INTERACTION OF FORCE DIPOLES ON AN ELASTIC SURFACE

Problem. Two adatoms a distance R apart exert in-plane forces on an elastically isotropic half-space.
(a) Find the surface displacement caused by an in-plane point force.
(b) Derive the interaction energy of two force dipoles, first for isotropic dipoles.
(c) Relate the dipole to the change of surface stress with adatom density.
(d) Determine when two identical anisotropic dipoles attract each other.
(e) Evaluate the results for a model of O adatoms on W(110).

PREMISES AND CONVENTIONS

The solid fills z ≥ 0. It is linear, homogeneous and isotropic, with Young's modulus E > 0, Poisson ratio 0 < ν < 1/2 and shear modulus μ = E/[2(1+ν)]. Its displacement u vanishes at infinite depth. Indices i, j, k, l run over the in-plane directions x and y, and repeated indices are summed.

An adatom acts on the solid through in-plane forces F^s at points x^s of the plane z = 0. These forces are independent of the displacement. Their sum and their torque about the surface normal are zero. The dipole tensor is

P_ij = Σ_s F_i^s x_j^s.

Zero torque means P_xy = P_yx. A positive diagonal element describes forces that push the surface apart. The dipole has the unit of energy.

The separation R is large compared with the extent of each force group, so the leading multipole is kept. Expanding each point force about the adatom position r₁ gives the force density

f_i(r) = Σ_s F_i^s δ(r − r₁ − x^s) → −P_ij ∂_j δ(r − r₁),

because the zeroth-order term contains the vanishing total force. The energy treated here is the elastic one; direct electronic and electrostatic interactions are left out of the model.

(a) SURFACE DISPLACEMENT

Take one Fourier component of the surface load, proportional to exp(ik·r), with k = |k|. By isotropy, the x axis may be laid along the wavevector. The load then splits into a transverse part f_T along y and a longitudinal part f_L along x.

Transverse part. The field u_y = A exp(−kz) exp(ikx) has zero divergence and satisfies Laplace's equation, hence also the equilibrium equation. The outward normal of the solid is −z, so the applied force per area is

f_T = −σ_yz = −μ ∂_z u_y = μkA at z = 0, without the common factor exp(ikx).

Therefore u_T = f_T/(μk).

Longitudinal part. The equilibrium equation is

(1−2ν)∇²u + ∇(∇·u) = 0.

Use the trial field

u_x = (A + Bkz) exp(−kz) exp(ikx),
u_z = i(C + Dkz) exp(−kz) exp(ikx).

The divergence of the equilibrium equation shows that ∇·u is harmonic. Here

∇·u = ik[A + D − C + (B − D)kz] exp(−kz) exp(ikx),

so the term linear in z must vanish: D = B. The Laplacian of u_x is −2k²B exp(−kz) exp(ikx). The x component of the equilibrium equation then gives

−2(1−2ν)B − (A + B − C) = 0,
C = A + (3−4ν)B.

The z component gives the same condition.

No normal force acts on the surface. With Lamé's constant λ = 2μν/(1−2ν),

σ_zz = λ∇·u + 2μ∂_z u_z = −2iμk[A + 2(1−ν)B] = 0 at z = 0,

again without exp(ikx). Thus B = −A/[2(1−ν)]. The shear stress at the surface is

σ_xz = μ(∂_z u_x + ∂_x u_z) = μk(B − A − C)
= −2μk[A + (1−2ν)B] = −μkA/(1−ν).

Since f_L = −σ_xz, the longitudinal response is u_L = (1−ν)f_L/(μk).

Both parts are contained in the tensor

G̃_ij(k) = (1/μk)[δ_ij − ν k_i k_j/k²].

Its transverse eigenvalue is 1/(μk) and its longitudinal eigenvalue is (1−ν)/(μk), as required.

Return to real space. Let the transform of g(r) be ∫ g(r) exp(−ik·r) d²r. For h > 0,

∫₀^∞ exp(−kh) J₀(kr) dk = 1/√(h² + r²).

The limit h → 0 shows that 1/k is the transform of 1/(2πr).

For the second term, let T_ij be the transform of ∂_i∂_j r. In two dimensions ∇²r = 1/r, so

k²T_ij = transform of −∂_i∂_j(1/r) = k_i k_j · 2π/k.

Hence T_ij = 2πk_i k_j/k³ for k ≠ 0. A difference concentrated at k = 0 would consist of a delta function and its derivatives, whose degrees of homogeneity are −2 or lower. Both T_ij and 2πk_i k_j/k³ have degree −1, so there is no such difference.

With 1/μ = 2(1+ν)/E, the displacement u_i = G_ij F_j produced by a point force is therefore given by

G_ij(r) = K[δ_ij/r − ν∂_i∂_j r], K = (1+ν)/(πE).

Using ∂_i∂_j r = δ_ij/r − x_i x_j/r³, this becomes

G_ij(r) = K[(1−ν)δ_ij/r + νx_i x_j/r³].

(b) INTERACTION ENERGY

For prescribed forces, the energy to be minimised is the stored elastic energy minus ∫ f·u d²r. At equilibrium the stored energy is ½∫ f·u d²r by Clapeyron's theorem. The minimum is consequently

E_tot = −½∫ f·u d²r.

Insert f = f¹ + f² and u = u¹ + u². The self-energies do not depend on R, because the surface is translation invariant. The two cross terms are equal, because G_ij(r) = G_ji(−r). The interaction energy is thus

U = −∫∫ f¹_i(r) G_ij(r−r′) f²_j(r′) d²r d²r′.

Let the two dipole tensors be P and Q. Integration by parts turns the first force density into P_ik ∂_k and the second into Q_jl ∂′_l, both acting on G_ij(r−r′). Since ∂′_l = −∂_l on a function of r−r′, the two minus signs cancel:

U = P_ik Q_jl ∂_k∂_l G_ij(R).   (general dipoles)

Isotropic dipoles. Set P_ik = P₁δ_ik and Q_jl = P₂δ_jl. Then

U = P₁P₂ ∂_i∂_j G_ij(R).

The two terms of G_ij contribute

∂_i∂_j(δ_ij/R) = ∇²(1/R) = 1/R³,
∂_j(x_i x_j/R³) = x_i(1 + 2 − 3)/R³ = 0.

Hence ∂_i∂_j G_ij = K(1−ν)/R³, and

U(R) = (1−ν²)P₁P₂/(πE R³).   (isotropic dipoles)

Dipoles of equal sign repel at every angle, and dipoles of opposite sign attract. The radial force −dU/dR equals 3U/R.

Check in Fourier space. An isotropic dipole has the transformed force density −iP k_i, which is longitudinal. With the convergence factor exp(−kh), the interaction is

U = −[(1−ν)P₁P₂/(2πμ)] ∫₀^∞ k² exp(−kh) J₀(kR) dk.

The integral is the second derivative of (h² + R²)^(−1/2) with respect to h:

(2h² − R²)/(h² + R²)^(5/2) → −1/R³ for h → 0.

This gives U = (1−ν)P₁P₂/(2πμR³), which equals the previous result after μ is expressed through E and ν.

(c) DIPOLE AND SURFACE STRESS

Apply a small homogeneous in-plane strain ε_ij to the surface. The work term of one adatom is

−∫ f_i u_i d²r = P_ij∫ u_i ∂_jδ(r−r₁) d²r = −P_ij ∂_j u_i = −P_ij ε_ij.

The last step uses the symmetry of P_ij. Let Γ be the number of identical adatoms per unstrained area, and let P_ij be independent of Γ in the density range considered. In this linear model with prescribed forces, the mutual energy of the adatoms does not depend on the homogeneous strain. The strain-dependent energy they add per unstrained area is therefore −ΓP_ijε_ij.

Surface stress τ_ij is the derivative of the surface excess energy per unstrained area with respect to ε_ij, at a fixed number of adatoms. Tensile stress is positive. It follows that

Δτ_ij = −ΓP_ij,
P_ij = −dτ_ij/dΓ.

For an isotropic dipole, P = −dτ/dΓ. Forces that push the surface apart have P > 0 and make the surface stress more compressive. For two identical isotropic adatoms the sign drops out of the interaction:

U(R) = (1−ν²)(dτ/dΓ)²/(πE R³).

(d) IDENTICAL ANISOTROPIC DIPOLES

Let both adatoms have the same principal axes and the same tensor

P_xx = a, P_yy = b, P_xy = 0.

Let θ be the angle from the x axis to the line joining them, and let q = cos²θ. The general formula becomes

U = K{a²∂_x²(1/R) + b²∂_y²(1/R) − ν[a²∂_x⁴R + 2ab ∂_x²∂_y²R + b²∂_y⁴R]}.

Direct differentiation gives

∂_x²(1/R) = (3q−1)/R³,
∂_y²(1/R) = (2−3q)/R³,
∂_x⁴R = 3(1−q)(5q−1)/R³,
∂_x²∂_y²R = [2−15q(1−q)]/R³,
∂_y⁴R = 3q(4−5q)/R³.

Collecting powers of q yields

U(R,θ) = (1+ν)W(q)/(πE R³),
W(q) = αq² + βq + w₀,

with

α = 15ν(a−b)²,
β = 3(1−ν)(a²−b²) − 15ν(a−b)²,
w₀ = 2b² − 4νab − (1−3ν)a².

For a = b the coefficients α and β vanish and w₀ = (1−ν)a², which restores the isotropic result.

Condition for attraction. Consider 0 ≤ b < a and 0 < ν < 1/3, and write t = b/a. Along the y axis q = 0, so the sign of the interaction there is the sign of

w₀/a² = 2t² − 4νt − (1−3ν).

This quadratic has one negative root, because the product of its roots is −(1−3ν)/2. Its positive root is

t_c = ν + √[(1−ν)(1−2ν)/2].

If t < t_c, then w₀ < 0 and the adatoms attract along y. By continuity they also attract in a sector around y.

If t ≥ t_c, there is no attraction at any angle. To prove it, put t = 1/2 in the quadratic. Its value is ν − 1/2, which is negative, so t_c > 1/2. The coefficient β is positive when

(1−ν)(1+t) > 5ν(1−t), that is, t > (6ν−1)/(4ν+1).

The right-hand side increases with ν and is below 3/7 for ν < 1/3. Every t ≥ t_c satisfies the inequality. W therefore rises with q from w₀ ≥ 0, and it is nowhere negative.

Anisotropy by itself is thus not sufficient for attraction between identical dipoles. In the stated range, the smaller principal dipole must be less than t_c times the larger one.

Boundary of the sector. Along the x axis

W(1)/a² = 2 − 4νt − (1−3ν)t².

This falls as t increases, and its value at t = 1 is 1−ν > 0. Thus W(1) > 0 for the whole range 0 ≤ t < 1. For t < t_c the convex quadratic W starts negative at q = 0 and ends positive at q = 1, so it has one zero between them:

q₀ = [−β + √(β² − 4αw₀)]/(2α).

The attractive sector extends by the angle arcsin√q₀ to either side of the y axis. An equal sector lies around the opposite direction. Reversing the signs of both a and b leaves W unchanged.

Principal dipoles of opposite sign can produce a different orientation. For b = −a,

W = a²[1 + 7ν − 60νq(1−q)].

The minimum lies at q = 1/2, on the diagonals between the principal axes, and equals (1−8ν)a². Attraction then occurs for ν > 1/8.

(e) MODEL OF O ADATOMS ON W(110)

Let x lie along [001] and y along [1−10], where −1 is the second index. These directions are perpendicular and lie in the (110) plane. The substrate is modelled as an isotropic half-space with an assumed Young's modulus E = 400 GPa and an assumed Poisson ratio ν = 0.28. The principal axes of each dipole are assumed to lie along x and y.

An assumed adatom density Γ = 5 nm⁻² changes the surface stress by the assumed amounts

Δτ_xx = −2 N/m,
Δτ_yy = −1 N/m.

The change is taken as linear in Γ. The two adatoms are R = 1 nm apart, and the point-dipole premise is adopted at this distance. All energies below belong to this model.

Dipoles. From P_ij = −Δτ_ij/Γ,

a = 2.50 eV,
b = 1.25 eV.

Isotropic reference. Replace both principal values by their mean, P = (a+b)/2 = 1.87 eV. The isotropic formula gives

U = (1−ν²)P²/(πE R³) = 0.412 meV.

This reference pair repels at every angle.

Anisotropic pair. The ratio of the principal dipoles is t = 0.500, while the critical ratio is t_c = 0.678. Since t < t_c and ν < 1/3, an attractive sector exists. Along the two axes the energies are

U along [001] = 1.42 meV (repulsion),
U along [1−10] = −0.224 meV (attraction).

The sector boundary is at q₀ = 0.261. Attraction therefore extends 30.7° to either side of [1−10], and the pair repels outside this sector and its opposite. At fixed angle, doubling R divides each energy by 8 and leaves the sector boundaries unchanged.

The energy of the anisotropic pair falls from repulsion along [001] to attraction around [1−10], crossing zero at the two sector boundaries, while the isotropic reference stays positive at every angle. Plotted is U against the angle θ from [001] at R = 1 nm, with E = 400 GPa and ν = 0.28. The principal dipoles are held at a = 2.50 eV and b = 1.25 eV, and the reference uses their mean.

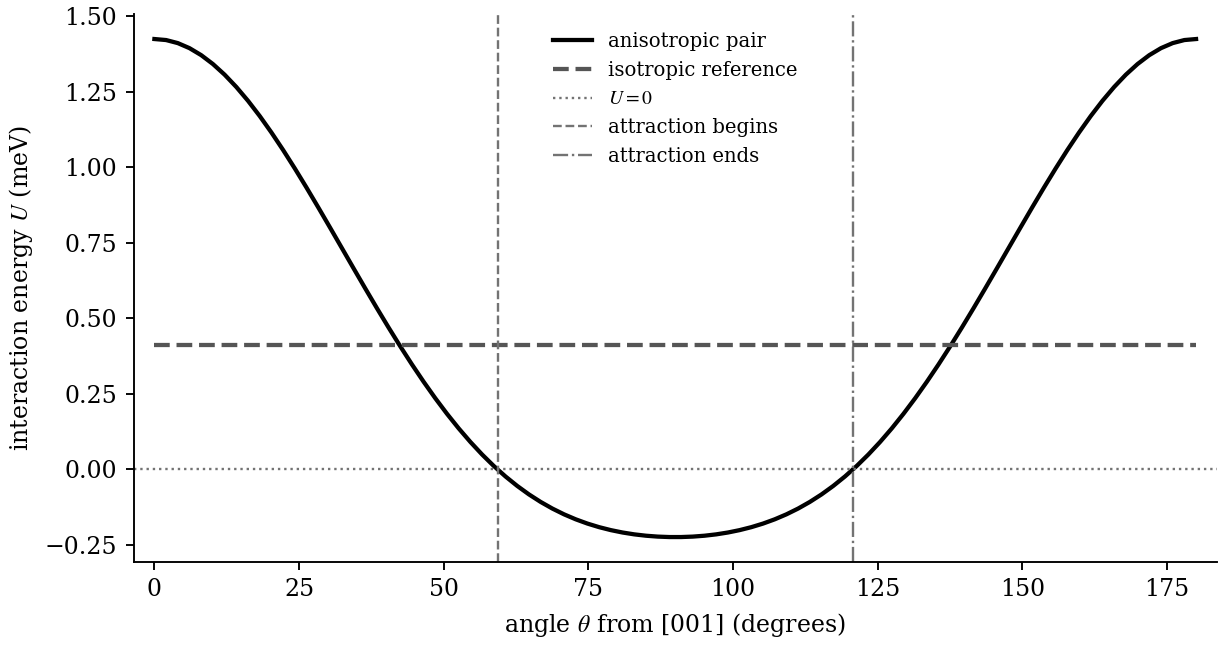

